# The effective number of critical joints in a square solder array

A package is attached to a board by an array of solder joints, and it counts as failed when its first joint fails. We express the fatigue life of the array through two quantities: the life of a corner joint and an effective number of critical joints, $n_e$. We then evaluate $n_e$ for a full square array. At each **Predict**, work out your own answer before you read on.

## 1. Premises

1. **Geometry.** The joints sit at the points $(ip, jp)$, where $p$ is the pitch and the integers $i$ and $j$ each run from $-M$ to $M$, with $M \ge 1$. Every site is occupied, so there are $(2M+1)^2$ joints, and the half-width of the array is $M$ pitches.
2. **Loading.** Package and board expand freely, uniformly and isotropically in their plane, without bending. Their expansion coefficients differ by an amount of magnitude $\Delta\alpha$, and both go through the same temperature cycle of range $\Delta T$. They do not move relative to each other at the centre of the array, which is called the neutral point. The joints have a common height $h$ and take up the mismatch in simple shear.
3. **Fatigue law.** A joint cycled through a shear strain range $\gamma$ has the scale life $H = H_{\mathrm{ref}}(\gamma/\gamma_{\mathrm{ref}})^{-q}$, a power law of the Coffin–Manson form. The exponent $q > 0$ and the reference pair $(\gamma_{\mathrm{ref}}, H_{\mathrm{ref}})$ are common to all joints.
4. **Scatter.** A joint of scale life $H$ survives $N$ cycles with the Weibull probability $\exp[-(N/H)^b]$. The shape $b > 0$ is common to all joints, and $N$ is treated as a continuous variable. The scale life is thus the cycle count at which the survival probability has fallen to $1/e$.
5. **Independence.** The lives of the joints are independent random variables, and the strain ranges stay constant up to the first failure.
6. **Failure criterion.** The life of the array is the shortest of the lives of its joints.

We label the joints by a single index $k$ where their lattice position is not needed. The subscript $c$ denotes a corner joint.

## 2. From position to scale life

Let $L_k$ be the distance of joint $k$ from the neutral point. By premise 2, the top and the foot of this joint move relative to each other through $\Delta\alpha\,\Delta T\,L_k$ in a cycle. The shear strain range is this displacement divided by the height:

$$\gamma_k = \frac{\Delta\alpha\,\Delta T\,L_k}{h}. \tag{1}$$

The corners lie farthest from the centre, at $L_c = \sqrt{2}\,Mp$. They have the largest strain range and, since $q > 0$, the shortest scale life, which we call $H_c$.

> **Predict.** Form the ratio $H_k/H_c$. Which of $\Delta\alpha$, $\Delta T$, $h$ and $H_{\mathrm{ref}}$ remain in it?

None of them remains. By premise 3 the ratio of lives is $(\gamma_k/\gamma_c)^{-q}$, and by (1) the ratio of strains is the ratio of distances. Hence

$$H_k = H_c\left(\frac{L_k}{L_c}\right)^{-q}. \tag{2}$$

The joint at the centre has no strain. We assign it $1/H_k = 0$, the limit of (2), so that it survives with probability one. From here on, premises 2 and 3 enter through (2) and the value of $H_c$.

## 3. From one joint to the array

Insert (2) into the Weibull law of premise 4. The survival probability of joint $k$ becomes

$$S_k(N) = \exp\left[-\left(\frac{N}{H_c}\right)^b\left(\frac{L_k}{L_c}\right)^{qb}\right].$$

The two exponents have combined into a product. We give this product and the position factor their own symbols:

$$s = qb, \qquad w_k = \left(\frac{L_k}{L_c}\right)^{s}. \tag{3}$$

The weight $w_k$ equals one at a corner, zero at the centre, and lies strictly between these values elsewhere.

> **Predict.** The joints have many different scale lives. Is the life of the array still Weibull distributed? If it is, does its shape differ from $b$?

By premise 6 the array survives $N$ cycles when every joint does. By premise 5 the probability of this event is the product of the individual probabilities. Multiplying exponentials adds their exponents, and each exponent contains the same factor $(N/H_c)^b$:

$$S_A(N) = \prod_k S_k(N) = \exp\left[-\left(\frac{N}{H_c}\right)^b \sum_k w_k\right].$$

The sum does not depend on $N$. We define it to be the effective number of critical joints:

$$n_e = \sum_k \left(\frac{L_k}{L_c}\right)^{qb}. \tag{4}$$

To bring $S_A$ into the form $\exp[-(N/H_A)^b]$, we need $H_A^{-b} = n_e H_c^{-b}$. The life of the array is therefore Weibull distributed with the same shape $b$, and its scale is

$$\boxed{H_A = H_c\,n_e^{-1/b}} \tag{5}$$

A set of $n$ independent joints, each loaded like a corner, would have the scale life $H_c n^{-1/b}$. Equation (5) says that the array behaves like $n_e$ such joints, where $n_e$ need not be a whole number.

The cycle count $N_P$ at which the array has failed with probability $P$ follows from $S_A = 1 - P$. Taking logarithms and solving for $N$ gives

$$N_P = H_A\,[-\ln(1-P)]^{1/b}. \tag{6}$$

Every quantile of the array life is thus the corresponding quantile for one corner joint, multiplied by $n_e^{-1/b}$.

## 4. Which joint fails first?

> **Predict.** The corners have the shortest scale life. With what probability is the first failed joint one of the four corners? Express your answer through $n_e$.

The probability density for the failure of joint $k$ is

$$-\frac{dS_k}{dN} = w_k\,\frac{bN^{b-1}}{H_c^{\,b}}\,S_k(N).$$

This joint is the first to fail if all the others are still intact at that moment. By independence we multiply the density by their survival probabilities, which together with $S_k$ make up $S_A$. We then integrate over $N$, substituting $t = (N/H_c)^b$:

$$P_k = w_k\int_0^\infty \frac{bN^{b-1}}{H_c^{\,b}}\,S_A(N)\,dN = w_k\int_0^\infty e^{-n_e t}\,dt = \frac{w_k}{n_e}. \tag{7}$$

By (4) these probabilities add up to one. Each corner has unit weight, so the first failure occurs at one of the four corners with probability $4/n_e$.

## 5. The sum for a full square array

For the joint at $(ip, jp)$ we have $L^2 = p^2(i^2+j^2)$, while $L_c^2 = 2M^2p^2$. The pitch cancels from (4):

$$n_e = \sum_{i=-M}^{M}\ \sum_{j=-M}^{M}\left(\frac{i^2+j^2}{2M^2}\right)^{s/2}. \tag{8}$$

The effective number is thus fixed by the two numbers $M$ and $s$. Four terms equal one, the central term is zero, and each of the others lies between zero and one and decreases as $s$ grows. Consequently $n_e$ decreases with $s$, and

$$4 < n_e < (2M+1)^2 - 1. \tag{9}$$

Together with (5), the left inequality shows that counting the four corners and nothing else overestimates the life of the array.

> **Predict.** Start at a corner and move one pitch along an edge. For large $M$, does the distance to the neutral point fall by the fraction $1/M$, $1/(\sqrt{2}\,M)$ or $1/(2M)$?

The step makes an angle of $\pi/4$ with the diagonal, so to first order it shortens the distance by $p/\sqrt{2}$. Dividing by $L_c = \sqrt{2}\,Mp$ gives the fraction $1/(2M)$. The weight is the $s$-th power of the distance ratio, so to the same order its logarithm falls by

$$\lambda = \frac{s}{2M} = \frac{qb}{2M}. \tag{10}$$

To make use of this parameter, we count pitches inward from the nearest corner:

$$u = M - |i|, \qquad v = M - |j|.$$

Both run from $0$ to $M$. Each value $u < M$ comes from two values of $i$, while $u = M$ comes from $i = 0$ alone. We therefore introduce the multiplicity $m_u$, equal to $2$ for $u < M$ and to $1$ for $u = M$, and likewise $m_v$. With $x = u/M$ and $y = v/M$, the squared distance ratio is

$$r^2 = \frac{(1-x)^2 + (1-y)^2}{2} = 1 - (x+y) + \frac{x^2+y^2}{2}. \tag{11}$$

Since $s/2 = \lambda M$, the sum (8) becomes, with no approximation,

$$n_e = \sum_{u=0}^{M}\ \sum_{v=0}^{M} m_u m_v\,w(u,v), \qquad w(u,v) = (r^2)^{\lambda M}. \tag{12}$$

## 6. An upper bound, and the case $qb \gg M$

> **Predict.** Both $x$ and $y$ lie between $0$ and $1$. How can you use this to bound $w(u,v)$ by a function of $u$ times a function of $v$?

On this interval $x^2 \le x$ and $y^2 \le y$. Put these into (11), and then use $1 - a \le e^{-a}$, which holds for every real $a$:

$$r^2 \le 1 - \frac{x+y}{2} \le e^{-(x+y)/2}.$$

Raising both sides to the positive power $\lambda M$ preserves the inequality. Because $M(x+y) = u+v$, the result is

$$w(u,v) \le e^{-\lambda(u+v)/2}. \tag{13}$$

In (12) we now replace each weight by this bound and each product $m_u m_v$ by $4$, and we extend both sums to infinity. None of these changes lowers the total. The double sum separates into two identical geometric series of ratio $e^{-\lambda/2}$, so

$$4 < n_e \le \frac{4}{\left(1 - e^{-\lambda/2}\right)^2}. \tag{14}$$

As $\lambda \to \infty$ the right side tends to $4$, and $n_e$ is squeezed between two bounds with the same limit:

$$\boxed{n_e \to 4 \quad \text{as} \quad qb/M \to \infty} \tag{15}$$

The bounds in (14) depend on $M$ through $\lambda$ alone, so this result holds for small and large arrays alike. In this limit $H_A \to 4^{-1/b}H_c$, and by (7) the probability that a corner fails first tends to one.

The bound also tells us how large $qb$ has to be to guarantee a given tolerance $\varepsilon > 0$. Requiring the right side of (14) to be at most $4(1+\varepsilon)$ gives $e^{-\lambda/2} \le 1 - (1+\varepsilon)^{-1/2}$. With (10), a sufficient condition for $n_e \le 4(1+\varepsilon)$ is

$$qb \ge -4M\,\ln\left[1 - (1+\varepsilon)^{-1/2}\right].$$

For a fixed tolerance, this threshold grows in proportion to the half-width of the array.

## 7. The case $qb$ of order $M$

We give "large $M$, with $qb$ of order $M$" a definite meaning: $M \to \infty$ while $\lambda$ is held at a fixed positive value.

> **Predict.** Fix a joint $(u,v)$ near a corner and let the array grow. What does its weight tend to? Do the two directions remain coupled?

At fixed $u$ and $v$, both $x$ and $y$ tend to zero. We expand the logarithm of (11) using $\ln(1+a) = a - a^2/2 + O(a^3)$:

$$\ln r^2 = -(x+y) + \frac{x^2+y^2}{2} - \frac{(x+y)^2}{2} + O(M^{-3}).$$

The terms in $x^2$ and $y^2$ cancel, leaving $-xy$ at second order. Multiplication by $\lambda M$ gives

$$\ln w(u,v) = -\lambda(u+v) - \frac{\lambda uv}{M} + O(M^{-2}). \tag{16}$$

The term that couples the two directions vanishes as $M \to \infty$. Each weight therefore tends to a product,

$$w(u,v) \to z^u z^v, \qquad z = e^{-\lambda}.$$

In the limit, every step inward along a row or a column multiplies the weight by $z$. The weight falls by a factor $e$ over $1/\lambda = 2M/(qb)$ pitches.

> **Predict.** The number of terms in (12) grows with $M$, and (16) was derived for a fixed joint. What allows us to add up the limits of the individual terms?

We need a summable bound that does not depend on $M$, and (13) supplies one. The dominated convergence theorem for series states that, if each term has a limit and the magnitudes of the terms are bounded by those of one fixed convergent series, then the limit of the sum is the sum of the limits.

To apply it, define the terms of (12) to be zero when $u$ or $v$ exceeds $M$. For every $M$, each term is then non-negative and at most $4e^{-\lambda(u+v)/2}$, and the sum of these bounds is the finite right side of (14). For fixed $u$ and $v$, the factor $m_u m_v$ equals $4$ once $M$ exceeds both, so the term tends to $4z^{u+v}$. Both conditions are met, and

$$\lim_{M\to\infty} n_e = 4\left(\sum_{u=0}^{\infty} z^u\right)\left(\sum_{v=0}^{\infty} z^v\right) = \frac{4}{(1-z)^2}.$$

Restoring $\lambda$ from (10) gives the corner formula:

$$\boxed{n_e \approx \frac{4}{\left[1 - \exp\left(-\dfrac{qb}{2M}\right)\right]^2}} \tag{17}$$

The sign $\approx$ means that the difference of the two sides tends to zero as $M \to \infty$ at fixed $qb/M$. The factor $4$ counts the corners, and the square comes from the two directions leading inward from each corner. For $qb/M \to \infty$ the right side tends to $4$, in agreement with (15).

The same limit locates the first failure. Take a block of $d$ by $d$ joints at each corner, with $d$ fixed. The finite geometric series gives the four blocks a total limiting weight of $4(1-z^d)^2/(1-z)^2$. By (7), the probability that the first failure lies in one of them tends to

$$P_{\mathrm{blocks}} = \left(1 - e^{-\lambda d}\right)^2. \tag{18}$$

## 8. The role of the condition on $qb$

> **Predict.** Is large $M$ sufficient for (17), even if $qb$ stays fixed as the array grows? Try $qb = 2$, for which (8) can be summed in closed form.

For $s = 2$ the summand of (8) is $(i^2+j^2)/(2M^2)$. The sum of $i^2$ from $-M$ to $M$ is $M(M+1)(2M+1)/3$. It occurs once for each of the $2M+1$ values of $j$, and the terms in $j^2$ contribute the same amount again. Thus

$$n_e = \frac{(M+1)(2M+1)^2}{3M} \qquad (s = 2).$$

For large $M$ this grows as $4M^2/3$. The right side of (17), with $\lambda = 1/M$, grows as $4M^2$, so its ratio to the true sum tends to $3$. Large $M$ is therefore not sufficient. With $s$ fixed, $\lambda$ tends to zero and (13) no longer provides a summable bound independent of $M$. Equations (5) and (8) involve no limit and hold for every $M \ge 1$ and every $qb > 0$.

> **Predict.** Suppose that an estimate of $n_e$ has the relative error $\delta$. What relative error does this cause in the life?

Replace $n_e$ by $n_e(1+\delta)$ in (5). The scale life, and with it every quantile (6), changes by the fraction

$$(1+\delta)^{-1/b} - 1 = -\frac{\delta}{b} + O(\delta^2). \tag{19}$$

To first order, the error reverses its sign and is divided by the Weibull shape.

## 9. Numerical illustration: a 41 by 41 ceramic package

Consider a model of a large ceramic package with a full array of 1681 joints, so that $M$ = 20. The pitch is 1 mm, the joint height is 0.8 mm, and the temperature range is 100 K.

The remaining inputs are assumed parameters of the model, and the results belong to that model. We assume an expansion mismatch of 8 × 10⁻⁶ per kelvin between ceramic and board, a fatigue exponent $q$ = 2 and a Weibull shape $b$ = 8. We also assume a reference scale life of 10000 cycles at a shear strain range of 0.01.

**The corner joint.** The corner lies 28.3 mm from the neutral point. Equation (1) gives it a strain range of 0.0283, and premise 3 gives it a scale life $H_c$ of 1250 cycles.

> **Predict.** Here $qb$ = 16 and $M$ = 20. Is $n_e$ close to $4$? Estimate the weight of the joint next to a corner before you decide.

**The weights.** Equation (10) gives $\lambda$ = 0.40, so the decay length $1/\lambda$ is 2.5 pitches. The neighbour of a corner along an edge has the weight 0.6704 according to (12), against the limiting value $z$ = 0.6703. The neighbour along the diagonal has the weight 0.4401, against $z^2$ = 0.4493. Each of the eight edge neighbours thus counts for about two thirds of a corner, and together they outweigh the four corners.

**The effective number.** Adding all the terms of (8) gives $n_e$ = 35.0. The corner formula (17) gives 36.8, which is higher by 5.1 %.

The effective number falls toward $4$ as $qb$ grows, and the corner formula (17) follows the direct sum (8) closely once $qb$ is comparable with $M$ or larger, while at small $qb$ it exceeds even the total number of joints. The figure shows both, together with the upper bound (14), as functions of $qb$ at fixed $M$ = 20. The vertical line marks the model package at $qb$ = 16, where the corner formula is already close to the sum but $n_e$ is still far above $4$.

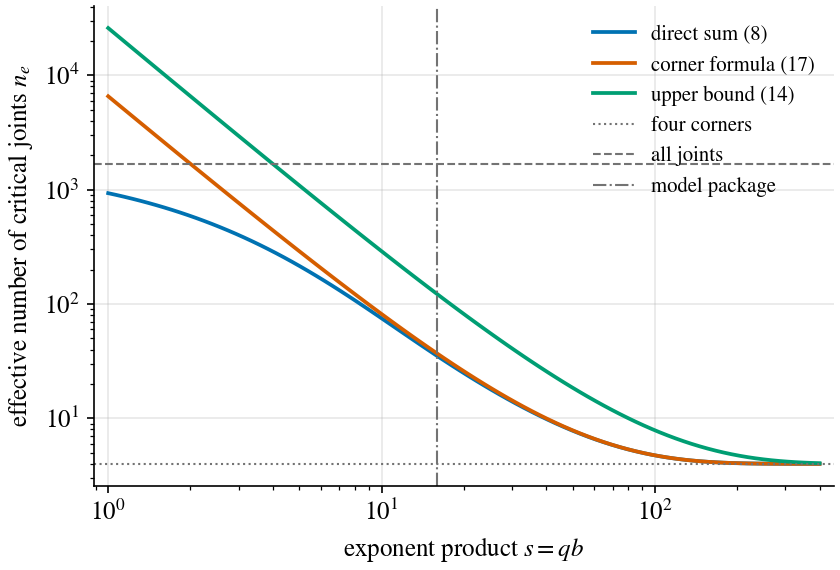

**The life.** Each row of the table inserts one choice of count into (5) and compares the resulting scale life with that from the direct sum.

| Count used | Number | Scale life (cycles) | Deviation in life (%) |
|---|---|---|---|
| One corner | 1 | 1250 | 56.0 |
| Four corners | 4 | 1051 | 31.2 |
| Direct sum (8) | 35.0 | 801 | 0 |
| Corner formula (17) | 36.8 | 796 | -0.6 |
| Every joint loaded like a corner | 1681 | 494 | -38.4 |

The corner formula reproduces the scale life to better than one percent. Its deviation is close to the first-order value from (19), which is −0.63 %. Counting four corners overestimates the life, as (9) requires.

**The first failure.** By (7), a corner is the first joint to fail with a probability of 11.4 %, so the first failure is more likely to occur at some other joint. The four corner blocks of 5 by 5 joints contain the first failure with a probability of 76.2 % by direct summation, against 74.8 % from the limit (18).

The model array of 1681 joints therefore has the life distribution of 35.0 joints loaded like a corner. Its scale life is 801 cycles, or 0.641 times that of one corner joint, and by (6) it reaches a failure probability of 0.01 after 451 cycles.